\section*{Why clamping a film lowers its hydride critical temperature}

\textbf{Student:} A vanadium film on MgO takes up hydrogen. Why should a substrate that takes up none change the temperature below which the film splits into a dilute and a concentrated phase?

\textbf{Lecturer:} Because the film wants to expand and the substrate forbids it sideways. The elastic cost grows as the square of the occupancy, and so does the attraction that drives the splitting, with the opposite sign. The result to prove is
\begin{equation}
T_c=\frac{W-2vMe^2}{4k}. \label{eq:result}
\end{equation}
Here $c$ is the fraction of hydrogen sites filled, $v$ the film volume per site in the hydrogen-free state, $e$ the free linear strain per unit $c$, $M$ the biaxial modulus and $k$ Boltzmann's constant. The attraction $W$ is defined by an energy $-Wc^2/2$ per site in the stress-free solid.

\textbf{Student:} Which premises do you need?

\textbf{Lecturer:} These five.
\begin{enumerate}
\item Hydrogen fills equivalent sites at random, at most one atom per site, with the mean-field energy just stated.
\item The free strain is isotropic and equals $ec$. Elasticity is linear, and $W$, $v$, $M$, $e$ do not depend on $c$ or $T$.
\item The film is a cubic crystal with a (001) surface. Its top surface carries no traction.
\item The substrate is rigid: the film's lateral size does not depend on its hydrogen content.
\item The occupancy may vary with height but not laterally. Interfaces between layers cost no energy.
\end{enumerate}

\subsection*{The stress-free solid}

\textbf{Student:} Start without the substrate, then. Where does the entropy come from?

\textbf{Lecturer:} From counting. With $n=cN$ atoms on $N$ sites there are $N!/[n!(N-n)!]$ arrangements. Stirling's formula, for large $N$, gives the entropy per site $-k[c\ln c+(1-c)\ln(1-c)]$. With $g(T)$ the part of the free energy per hydrogen atom that does not depend on $c$, the free energy per site is
\begin{equation}
f_0=gc-\frac{W}{2}c^2+kT\left[c\ln c+(1-c)\ln(1-c)\right]. \label{eq:free}
\end{equation}

\textbf{Student:} Part of the attraction may itself come from the lattice expanding. Won't you count elasticity twice when you add the substrate?

\textbf{Lecturer:} No, if we build the clamped state in two steps. First load the film to occupancy $c$ while it is free of stress; that costs $f_0$, including every effect of free expansion. Then, at fixed $c$ and $T$, strain it back to the lateral size the substrate imposes. The second step adds the isothermal elastic work and nothing else.

\subsection*{The elastic work}

\textbf{Student:} The film can still thicken. Doesn't that release the stress?

\textbf{Lecturer:} It releases the normal stress. Let $\eta$ be the elastic strain along both in-plane axes and $\zeta$ the elastic strain along the normal. Shear strains would add a non-negative energy, so they vanish at the minimum. For a cubic crystal the energy density is
\begin{equation}
u=(C_{11}+C_{12})\eta^2+\frac{C_{11}}{2}\zeta^2+2C_{12}\eta\zeta. \label{eq:u}
\end{equation}
The normal strain is free to adjust, so
\begin{equation}
\frac{\partial u}{\partial\zeta}=C_{11}\zeta+2C_{12}\eta=0,
\qquad \zeta=-\frac{2C_{12}}{C_{11}}\eta .
\end{equation}
This is a minimum because $C_{11}>0$. Inserting it in \eqref{eq:u} leaves
\begin{equation}
u=M\eta^2,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}. \label{eq:M}
\end{equation}

\textbf{Student:} I expected $M\eta^2/2$, as for a spring.

\textbf{Lecturer:} There are two springs. The in-plane stress is $\sigma=(C_{11}+C_{12})\eta+C_{12}\zeta=M\eta$ along each of two axes, and each contributes $\sigma\eta/2$. The sum is $M\eta^2$.

\textbf{Student:} And what is $\eta$? The film need not fit the substrate even before hydrogen arrives.

\textbf{Lecturer:} Let $\epsilon_0$ be the in-plane strain imposed on the hydrogen-free film, from lattice misfit or thermal mismatch. Hydrogen shifts the stress-free size by $ec$, so $\eta=\epsilon_0-ec$. The elastic energy per site is
\begin{equation}
vM(\epsilon_0-ec)^2=vM\epsilon_0^2-2vM\epsilon_0e\,c+vMe^2c^2. \label{eq:el}
\end{equation}

\textbf{Student:} So the misfit should appear in $T_c$.

\textbf{Lecturer:} Look at the powers of $c$. The misfit enters a constant and a linear term. At fixed total hydrogen content, the linear term has the same sum over all sites however the hydrogen is distributed, so neither term can favour or oppose splitting. This holds at each temperature, even if $\epsilon_0$ varies with $T$.

\subsection*{From curvature to critical temperature}

\textbf{Lecturer:} Add \eqref{eq:free} and \eqref{eq:el} to get the clamped free energy $f$, and differentiate twice:
\begin{equation}
f''(c)=\frac{kT}{c(1-c)}-J,\qquad J=W-2vMe^2. \label{eq:curv}
\end{equation}
The factor 2 comes from differentiating $vMe^2c^2$ twice; the same operation turns $-Wc^2/2$ into $-W$.

\textbf{Student:} But if the film splits into layers, they pull on each other. Can you still use one function $f$ for each layer?

\textbf{Lecturer:} Yes, under our premises. Every layer has the same imposed lateral size, whatever its neighbours contain. Each can choose its own thickness without opening a gap, and zero normal stress holds throughout the stack. The total free energy is therefore the sum of $f(c)$ over the sites.

\textbf{Student:} Then show me that the sign of the curvature decides the matter.

\textbf{Lecturer:} Use the identity
\begin{equation}
\frac{1}{c(1-c)}=4+\frac{(1-2c)^2}{c(1-c)}\ge 4, \label{eq:four}
\end{equation}
with equality at $c=1/2$. Take $J>0$ and consider both sides of $kT=J/4$.

If $kT\ge J/4$, then $f''>0$ everywhere except possibly at the single point $c=1/2$, where it may vanish. So $f$ is strictly convex. By Jensen's inequality, any set of layers with unequal occupancies has a higher free energy than the uniform film with the same hydrogen content. The film does not split.

If $kT<J/4$, then $f''(1/2)=4kT-J<0$. Divide a half-filled film into two equal sets of layers with occupancies $1/2\pm\delta$. The change per site is
\begin{equation}
\frac{f(\frac12+\delta)+f(\frac12-\delta)}{2}-f(\tfrac12)
=\frac{f''(\frac12)}{2}\,\delta^2+O(\delta^4),
\end{equation}
which is negative for small $\delta\neq0$. The film splits. The boundary is $kT_c=J/4$, which is \eqref{eq:result}.

\textbf{Student:} And if clamping costs more than the attraction gives?

\textbf{Lecturer:} Then $J\le0$, and \eqref{eq:curv} is positive at every $T>0$. The model has no splitting at any positive temperature, and \eqref{eq:result} yields no positive critical temperature.

\textbf{Student:} What would I see in the gas pressure?

\textbf{Lecturer:} For a uniform film in equilibrium with ideal H$_2$ gas at pressure $p$, the reaction $\frac12\mathrm{H_2}\rightleftharpoons\mathrm{H}$ requires $f'(c)=\mu_{\mathrm{H_2}}/2$. Since $\mu_{\mathrm{H_2}}$ contains $kT\ln p$,
\begin{equation}
p=K(T)\left(\frac{c}{1-c}\right)^2e^{-2Jc/kT},
\qquad \frac{d\ln p}{dc}=\frac{2f''(c)}{kT},
\end{equation}
where $K(T)$ collects the factors independent of $c$. Above $T_c$ the pressure rises with occupancy throughout. Below $T_c$ the uniform-film curve falls around $c=1/2$, the unstable stretch that splitting replaces.

\subsection*{Vanadium on MgO}

\textbf{Student:} Put in numbers.

\textbf{Lecturer:} For bcc vanadium, the compiled room-temperature values listed by D. N. Blaschke are $C_{11}=$ 228.7 GPa and $C_{12}=$ 119 GPa. We use them at all temperatures and occupancies, as premise 2 requires. Equation \eqref{eq:M} gives $M=$ 224 GPa. The MgO enters as the rigid substrate.

The remaining parameters are assumed: $W=$ 0.2 eV, $v=$ 14 \AA$^3$ and $e=$ 0.05. The results are therefore those of a model film. The clamping term is $2vMe^2=$ 0.0978 eV, leaving $J=$ 0.102 eV.

\textbf{Student:} Compared with what?

\textbf{Lecturer:} With stress-free pieces of the same solid that exchange hydrogen but are not joined mechanically. Their free energy is \eqref{eq:free}, so the same curvature argument with $J$ replaced by $W$ gives
\begin{equation}
T_c^{\mathrm{free}}=\frac{W}{4k},\qquad
T_c^{\mathrm{free}}-T_c=\frac{vMe^2}{2k}.
\end{equation}
The stress-free critical temperature is 580 K. Clamping lowers it by 284 K, to $T_c=$ 296 K.

\textbf{Student:} So there is a range where the two behave differently.

\textbf{Lecturer:} Take 400 K. There $4kT=$ 0.138 eV, which lies above $J$ and below $W$. At half occupancy the stress-free pieces separate into two phases, while the clamped film stays uniform.

The temperature at which the free-energy curvature vanishes is plotted against $c$ for the stress-free solid and the clamped film, with $W=$ 0.2 eV, $v=$ 14 \AA$^3$, $e=$ 0.05 and $M=$ 224 GPa held fixed. Below each curve the curvature is negative, and each maximum, at $c=1/2$, is the critical temperature. The line at 400 K cuts the stress-free curve but passes above the whole clamped one.

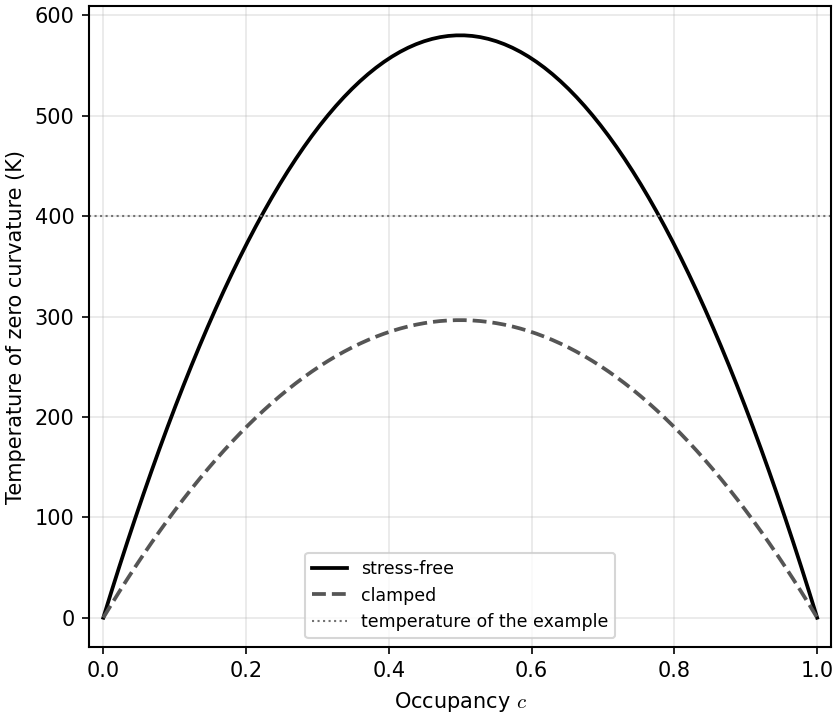

